# Width ratio for least mean delay of a wire-loaded inverter

## Result

Identical CMOS inverters are connected in cascade, each driving one successor and a fixed wire capacitance $C_w$. The NMOS width $W_n$ is held fixed, and the PMOS width $W_p$ is varied through the ratio $\beta=W_p/W_n$. Let $\mu$ be the equal-drive ratio, the value of $\beta$ at which both transistors have the same on-resistance. Let $R_n$ be the NMOS on-resistance and $C_n$ the NMOS gate capacitance with the NMOS drain capacitance added to it. Under the premises below, the mean $t_p$ of the rise and fall delays is least at

$$\beta^*=\sqrt{\mu\left(1+\frac{C_w}{C_n}\right)},\tag{1}$$

where it takes the value

$$t_p^*=\frac{\ln 2}{2}\,R_nC_n\left(\sqrt{\mu}+\sqrt{1+\frac{C_w}{C_n}}\right)^2.\tag{2}$$

Without wire the best ratio is $\beta^*=\sqrt\mu$. Under the same premises, including full swing at every stage, a ring oscillator with a fixed number of these inverters has its highest frequency at $\beta^*$.

## Premises and conventions

1. **Switching.** The NMOS conducts while the input is above half the supply voltage $V_{DD}$, and the PMOS conducts while it is below. The other transistor is then an open circuit. The switching level is $V_{DD}/2$ for every $\beta$.
2. **Resistance.** A conducting transistor is a linear resistor inversely proportional to its width: $R_n=r/W_n$ and $R_p=\mu r/W_p$, with a constant $r$. All transistors have the same channel length.
3. **Capacitance.** Gate and drain capacitances are constant capacitances to a supply rail, equal to $c_g$ and $c_d$ per unit width for both transistor types. With $c=c_g+c_d$, the NMOS contribution is $C_n=cW_n$.
4. **Wire.** The wire is a lumped capacitance to ground. It has no resistance and does not depend on the transistor widths.
5. **Full swing.** Each output transition starts from a supply rail.

A delay runs from the instant at which the input crosses $V_{DD}/2$ to the instant at which the output crosses $V_{DD}/2$. The fall delay $t_f$ belongs to a falling output, the rise delay $t_r$ to a rising output, and $t_p=(t_f+t_r)/2$.

## Problem

A ring oscillator in a model 180 nm CMOS process consists of an odd number $N$ of identical inverters and carries a single circulating edge. The wire capacitance is neglected, $C_w=0$, except in parts (d) to (f). The resistance and capacitance coefficients are assumed round parameters for this channel length, so the numerical results are those of the model.

| Quantity | Symbol | Value |
|---|---|---|
| Number of stages | $N$ | 31 |
| Supply voltage | $V_{DD}$ | 1.8 V |
| Equal-drive ratio | $\mu$ | 2.5 |
| NMOS width | $W_n$ | 0.5 µm |
| NMOS resistance times width (assumed) | $r$ | 4 kΩ·µm |
| Gate capacitance per width (assumed) | $c_g$ | 2 fF/µm |
| Drain capacitance per width (assumed) | $c_d$ | 1 fF/µm |

**(a)** Find the PMOS width that gives the highest frequency, with the stage delays and the frequency at that width.

**(b)** Compare this design with the equal-width design $\beta=1$ and the equal-drive design $\beta=\mu$ in delay, energy and power.

**(c)** Find the range of $\beta$ in which the mean delay exceeds its minimum by at most $\varepsilon$ = 1 %.

**(d)** Repeat (a) with an assumed wire capacitance of 3 fF per stage.

**(e)** Find the largest wire capacitance for which the design of (a) stays within the same $\varepsilon$ of the least delay attainable with that wire.

**(f)** Keep the total width $W_n+W_p$ of design (d) and its wire, and find the best division of this width between the two transistors.

**(g)** Check the full-swing premise for the ring of (a).

## Answers

**(a)** $\beta^*$ = 1.58, $W_p$ = 0.791 µm, $t_f$ = 21.5 ps, $t_r$ = 33.9 ps, $t_p^*$ = 27.7 ps and $f$ = 582 MHz.

**(b)** Both other designs have $t_p$ = 29.1 ps. Relative to equal drive, the best ratio raises the frequency by 5.07 % and lowers the energy per cycle by 26.3 %.

**(c)** $\beta$ may lie between 1.29 and 1.94.

**(d)** $\beta^*$ = 2.74, $W_p$ = 1.37 µm, $t_p^*$ = 45.7 ps and $f$ = 353 MHz.

**(e)** $C_w$ may reach 0.744 fF.

**(f)** The best ratio returns to $\sqrt\mu$, and $t_p$ = 42.5 ps.

**(g)** Incomplete settling changes the mean delay by less than one part in a million.

## Solution

### 1. Load and edge delays

The output node of a stage carries the drains of its own two transistors, the gates of the two transistors of the next stage, and the wire. Driver and receiver have the same widths, so the drain and gate coefficients enter through their sum:

$$C_L=(c_d+c_g)(W_n+W_p)+C_w=(1+\beta)C_n+C_w.\tag{3}$$

By premise 2 the pull-up resistance is $R_p=\mu r/(\beta W_n)=(\mu/\beta)R_n$.

Let the input cross $V_{DD}/2$ upward at $t=0$. The output voltage $V$ starts at $V_{DD}$ and discharges through the NMOS:

$$C_L\frac{dV}{dt}=-\frac{V}{R_n},\qquad V=V_{DD}\,e^{-t/(R_nC_L)}.$$

After a downward crossing of the input, the output starts at zero and charges through the PMOS:

$$C_L\frac{dV}{dt}=\frac{V_{DD}-V}{R_p},\qquad V=V_{DD}\left(1-e^{-t/(R_pC_L)}\right).$$

In each case the output reaches $V_{DD}/2$ when the exponential equals $1/2$. Hence

$$t_f=R_nC_L\ln2,\qquad t_r=R_pC_L\ln2=\frac{\mu}{\beta}\,t_f.\tag{4}$$

Define a time scale and a dimensionless wire factor by

$$t_0=\frac{\ln2}{2}R_nC_n,\qquad a=1+\frac{C_w}{C_n}.$$

Then $C_L=(a+\beta)C_n$, and the mean of the two delays is

$$t_p(\beta)=t_0\,(a+\beta)\left(1+\frac{\mu}{\beta}\right).\tag{5}$$

### 2. Period of the ring

Each stage inverts the edge, so rising and falling outputs alternate along the ring. Because $N$ is odd, one circuit of the edge leaves every node in the opposite logic state, and a second circuit restores the starting state. In these two circuits every stage makes one fall and one rise. The period and frequency are therefore

$$T=N(t_f+t_r)=2t_pN,\qquad f=\frac{1}{T}.\tag{6}$$

At fixed $N$, the ratio that minimises $t_p$ maximises $f$.

### 3. Proof of the result

At fixed $W_n$ and $C_w$, neither $t_0$ nor $a$ depends on $\beta$. Multiplying out (5) gives

$$\frac{t_p}{t_0}=a+\mu+\beta+\frac{a\mu}{\beta}.$$

The term $a$ comes from the NMOS discharging the fixed capacitance $C_n+C_w$. The term $\mu$ comes from the PMOS charging the PMOS capacitance $\beta C_n$, a product in which the width cancels. The two remaining terms compete. A wider PMOS adds capacitance for the NMOS to discharge, which gives $\beta$, and it charges the fixed capacitance faster, which gives $a\mu/\beta$.

The derivatives are

$$\frac{dt_p}{d\beta}=t_0\left(1-\frac{a\mu}{\beta^2}\right),\qquad \frac{d^2t_p}{d\beta^2}=\frac{2t_0\,a\mu}{\beta^3}.$$

The second derivative is positive for all $\beta>0$, so the zero of the first derivative is the global minimum. It lies at $\beta^*=\sqrt{a\mu}$, which is (1). There the two competing terms are equal. Completing the square gives

$$t_p(\beta)=t_0\left[\left(\sqrt a+\sqrt\mu\right)^2+\frac{(\beta-\beta^*)^2}{\beta}\right].\tag{7}$$

The second term in the bracket vanishes at $\beta^*$, and the first gives (2). By (4), the two delays at the optimum stand in the ratio

$$\frac{t_r}{t_f}=\frac{\mu}{\beta^*}=\sqrt{\frac{\mu}{a}}.\tag{8}$$

### 4. The ring without wire, part (a)

The data give

$$R_n=\frac{4\ \text{k}\Omega\cdot\text{µm}}{0.5\ \text{µm}}=8\ \text{k}\Omega,$$

$$C_n=(2+1)\ \frac{\text{fF}}{\text{µm}}\times0.5\ \text{µm}=1.50\ \text{fF}.$$

Since one kilohm times one femtofarad is one picosecond, $R_nC_n$ = 12 ps and $t_0$ = 4.16 ps. With $C_w=0$ the wire factor is $a=1$, so

$$\beta^*=\sqrt{2.5}=1.58,\qquad W_p=\beta^*W_n=0.791\ \text{µm}.$$

The pull-up resistance is $R_p$ = 12.6 kΩ, and (3) gives the load $C_L$ = 3.87 fF. From (4),

$$t_f=8\ \text{k}\Omega\times3.87\ \text{fF}\times\ln2=21.5\ \text{ps},$$

$$t_r=12.65\ \text{k}\Omega\times3.872\ \text{fF}\times\ln2=33.9\ \text{ps}.$$

Their mean is $t_p^*$ = 27.7 ps, in agreement with $t_0(1+\sqrt\mu)^2$ from (2). By (6),

$$T=31\times(21.5+33.9)\ \text{ps}=1.72\ \text{ns},\qquad f=582\ \text{MHz}.$$

Because $R_nC_n=rc$, the delays of the ring without wire are unchanged when both widths are scaled by the same factor.

### 5. Comparison of three designs, part (b)

For $a=1$, equation (5) gives the same delay at equal widths and at equal drive:

$$t_p(1)=t_p(\mu)=2(1+\mu)\,t_0=29.1\ \text{ps}.$$

During one rise and one fall of a node the supply delivers the total charge $C_LV_{DD}$ at the voltage $V_{DD}$. By premise 1 there is no conducting path from the supply to ground through both transistors. Each node rises and falls once per period, so the energy per stage and cycle, $E$, and the mean power of the ring, $P$, are

$$E=C_LV_{DD}^2,\qquad P=NEf=\frac{V_{DD}^2}{R_n(1+\mu/\beta)\ln2}.\tag{9}$$

The last form follows from (4) and (6), in which the load and the number of stages cancel against those in $NE$. Equations (3) to (6) and (9) give the following values.

| Quantity | $\beta=1$ | $\beta=\sqrt\mu$ | $\beta=\mu$ |
|---|---|---|---|
| $W_p$ (µm) | 0.500 | 0.791 | 1.25 |
| $C_L$ (fF) | 3 | 3.87 | 5.25 |
| $t_f$ (ps) | 16.6 | 21.5 | 29.1 |
| $t_r$ (ps) | 41.6 | 33.9 | 29.1 |
| $t_p$ (ps) | 29.1 | 27.7 | 29.1 |
| $f$ (MHz) | 554 | 582 | 554 |
| $E$ (fJ) | 9.72 | 12.5 | 17.0 |
| $P$ (µW) | 167 | 226 | 292 |

Narrowing the PMOS from $\beta=\mu$ to $\beta=\sqrt\mu$ shortens the fall delay by 7.64 ps and lengthens the rise delay by 4.83 ps. The gain exceeds the loss, and the frequency rises by 5.07 %. The energy per cycle falls by 26.3 % and the power by 22.5 %.

The longer of the two delays has a different optimum. The fall delay $t_f=2t_0(a+\beta)$ increases with $\beta$, while the rise delay $t_r=2t_0\mu(1+a/\beta)$ decreases. The longer one is therefore least where they are equal, at $\beta=\mu$, for any wire capacitance.

Define the logical effort of an edge as its driving resistance times the input capacitance of the gate, divided by the same product for the equal-drive inverter. The input capacitance is $(1+\beta)c_gW_n$, so

$$g_f=\frac{1+\beta}{1+\mu},\qquad g_r=\frac{\mu}{\beta}\,\frac{1+\beta}{1+\mu}.$$

By (5) with $a=1$, their mean equals $t_p(\beta)/t_p(\mu)$. Without wire, $\beta=\sqrt\mu$ is thus also the ratio of least mean logical effort. Here $g_f$ = 0.737 and $g_r$ = 1.17, with the mean 0.952.

### 6. Width of the minimum, part (c)

Put $x=\beta/\beta^*$ and divide (7) by its least value:

$$\frac{t_p}{t_p^*}-1=K\left(x+\frac1x-2\right),\qquad K=\frac{\sqrt{a\mu}}{\left(\sqrt a+\sqrt\mu\right)^2}.\tag{10}$$

The excess is the same at $x$ and $1/x$. This accounts for the equal delays at $\beta=1$ and $\beta=\mu$, whose geometric mean is $\sqrt\mu$. Since $(\sqrt a-\sqrt\mu)^2\ge0$, the coefficient obeys $K\le1/4$. A ratio that is wrong by a factor of two in either direction therefore lengthens the mean delay by at most one eighth, for any $\mu$ and any wire.

Setting the excess equal to $\varepsilon$ gives $x^2-2qx+1=0$ with $q=1+\tfrac{1}{2}\varepsilon/K$. The roots are

$$x_\pm=q\pm\sqrt{q^2-1}.$$

For the ring without wire, $K$ = 0.237 and $q$ = 1.0211, so $x_-$ = 0.815 and $x_+$ = 1.23. The mean delay stays within 1 % of its minimum for

$$1.29\le\beta\le1.94,$$

that is, for PMOS widths from 0.644 µm to 0.970 µm.

### 7. The ring with wire, part (d)

With the assumed wire,

$$a=1+\frac{3\ \text{fF}}{1.50\ \text{fF}}=3,\qquad \beta^*=\sqrt{2.5\times3}=2.74.$$

The PMOS width is 1.37 µm and the load is 8.61 fF. Equation (4) gives $t_f$ = 47.7 ps and $t_r$ = 43.6 ps. From (2) and (6),

$$t_p^*=4.16\ \text{ps}\times\left(\sqrt{2.5}+\sqrt{3}\right)^2=45.7\ \text{ps},\qquad f=353\ \text{MHz}.$$

By (8), the optimum coincides with equal drive when $a=\mu$, that is, at $C_w=(\mu-1)C_n$ = 2.25 fF. The assumed wire capacitance is larger than this, so $\beta^*$ exceeds $\mu$ and the rise delay is the shorter of the two.

Keeping the ratio $\sqrt\mu$ with this wire gives $t_p$ = 49.2 ps by (5), which is 7.72 % above the minimum.

Equation (5) gives the mean delay at every ratio, and it is plotted against $\beta$ without wire and with $C_w$ = 3 fF, at fixed $W_n$ = 0.5 µm and $\mu$ = 2.5. The wire raises the whole curve and moves its minimum from 27.7 ps at $\beta$ = 1.58 to 45.7 ps at $\beta$ = 2.74. Both minima are shallow, so keeping the ratio $\sqrt\mu$ on the upper curve costs much less delay than the wire itself adds.

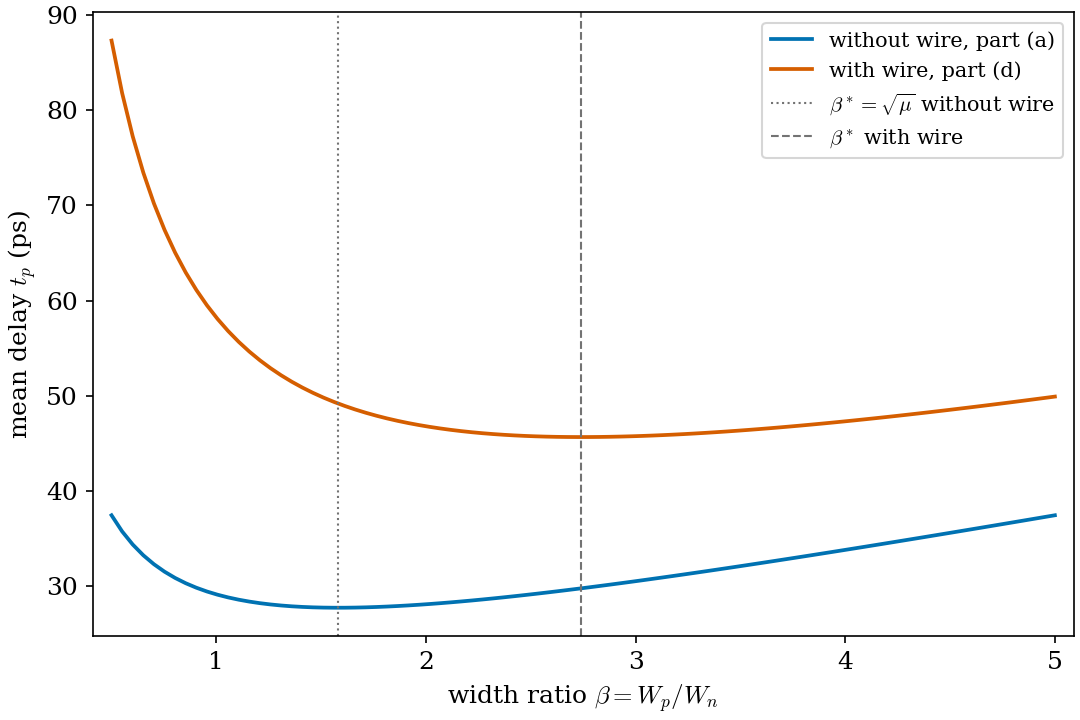

### 8. When the wire may be left out of the sizing, part (e)

Insert $\beta=\sqrt\mu$ and $\beta^*=\sqrt{a\mu}$ in (7). The second term in the bracket becomes $\sqrt\mu\,(\sqrt a-1)^2$, so

$$\frac{t_p(\sqrt\mu)}{t_p^*}-1=\sqrt\mu\left(\frac{\sqrt a-1}{\sqrt a+\sqrt\mu}\right)^2.\tag{11}$$

The fraction in parentheses equals $1-(1+\sqrt\mu)/(\sqrt a+\sqrt\mu)$, which increases from zero as $a$ increases from 1. Put $s=\sqrt{\varepsilon/\sqrt\mu}$. For $s<1$ the excess is at most $\varepsilon$ when the fraction is at most $s$, which gives

$$\sqrt a\le\frac{1+s\sqrt\mu}{1-s},\qquad C_w\le C_n\left[\left(\frac{1+s\sqrt\mu}{1-s}\right)^2-1\right].$$

Here $s$ = 0.0795, and the bound is

$$C_w\le0.496\times1.50\ \text{fF}=0.744\ \text{fF}.$$

This bound concerns the choice of ratio. The effect of the wire on the delay itself follows from (5): at $\beta=\sqrt\mu$ it multiplies $t_p$ by $1+C_w/[(1+\sqrt\mu)C_n]$. At the bound, the wire lengthens the period by 19.2 %, although the delay is within 1 % of the best value for that wire.

### 9. Fixed total width, part (f)

Let $W=W_n+W_p$ be fixed in place of $W_n$. Then $W_n=W/(1+\beta)$ and $W_p=\beta W/(1+\beta)$, and the load $C_L=cW+C_w$ does not depend on $\beta$. The mean of the delays (4) becomes

$$t_p=\frac{\ln2}{2}\,\frac{r}{W}\,(cW+C_w)\,(1+\beta)\left(1+\frac{\mu}{\beta}\right).\tag{12}$$

The dependence on $\beta$ is that of (5) with $a=1$. The minimum therefore lies at $\beta=\sqrt\mu$ for every $C_w$, and the wire factor in (1) is a consequence of holding $W_n$ fixed.

Design (d) has $W$ = 1.87 µm. Dividing it in the ratio $\sqrt\mu$ gives $W_n$ = 0.724 µm and $W_p$ = 1.15 µm. Equation (12) then gives $t_p$ = 42.5 ps, which is 6.84 % below the delay of (d) at the same load and the same energy per cycle. This design uses a wider NMOS, so it lies outside the set over which (1) is the optimum.

If both widths are free, (5) can be written as

$$t_p=\frac{\ln2}{2}\,r\left(1+\frac{\mu}{\beta}\right)\left[(1+\beta)c+\frac{C_w}{W_n}\right].$$

For $C_w>0$ this decreases steadily with $W_n$ at every $\beta$, so no minimum exists at finite widths. As $W_n\to\infty$, the ratio (1) tends to $\sqrt\mu$ and the least delay tends to the value without wire, 27.7 ps.

### 10. Check of the full-swing premise, part (g)

Drop premise 5 and consider steady oscillation, with time constants $\tau_f=R_nC_L$ and $\tau_r=R_pC_L$. After a node crosses $V_{DD}/2$, the edge passes through the other $N-1$ stages before it reverses the input of the stage that drives this node. Half of these stages rise and half fall, so the passage takes $(N-1)t_p$. During that time the node keeps approaching its rail. The remaining gaps to the upper and lower rails, as fractions of $V_{DD}$, are

$$\delta_H=\tfrac{1}{2}\,e^{-(N-1)t_p/\tau_r},\qquad \delta_L=\tfrac{1}{2}\,e^{-(N-1)t_p/\tau_f}.$$

A fall then starts from $(1-\delta_H)V_{DD}$ and a rise from $\delta_LV_{DD}$. The differential equations of step 1 give $t_f=\tau_f\ln[2(1-\delta_H)]$ and $t_r=\tau_r\ln[2(1-\delta_L)]$. Adding them yields an equation for the mean delay:

$$2t_p=\tau_f\ln\left(2-e^{-(N-1)t_p/\tau_r}\right)+\tau_r\ln\left(2-e^{-(N-1)t_p/\tau_f}\right).\tag{13}$$

The right side is concave and bounded, and it vanishes at $t_p=0$. Its initial slope is $(N-1)(\tau_f/\tau_r+\tau_r/\tau_f)$, which exceeds the slope of the left side for $N\ge3$. Equation (13) therefore has a single positive root.

For the ring of (a), $\tau_f$ = 31.0 ps and $\tau_r$ = 49.0 ps, while the settling time is $(N-1)t_p$ = 831 ps. The gaps are $\delta_H$ = 2.1 × 10⁻⁸ and $\delta_L$ = 1.1 × 10⁻¹². The positive root of (13) agrees with the full-swing delay of 27.7 ps to better than one part in a million.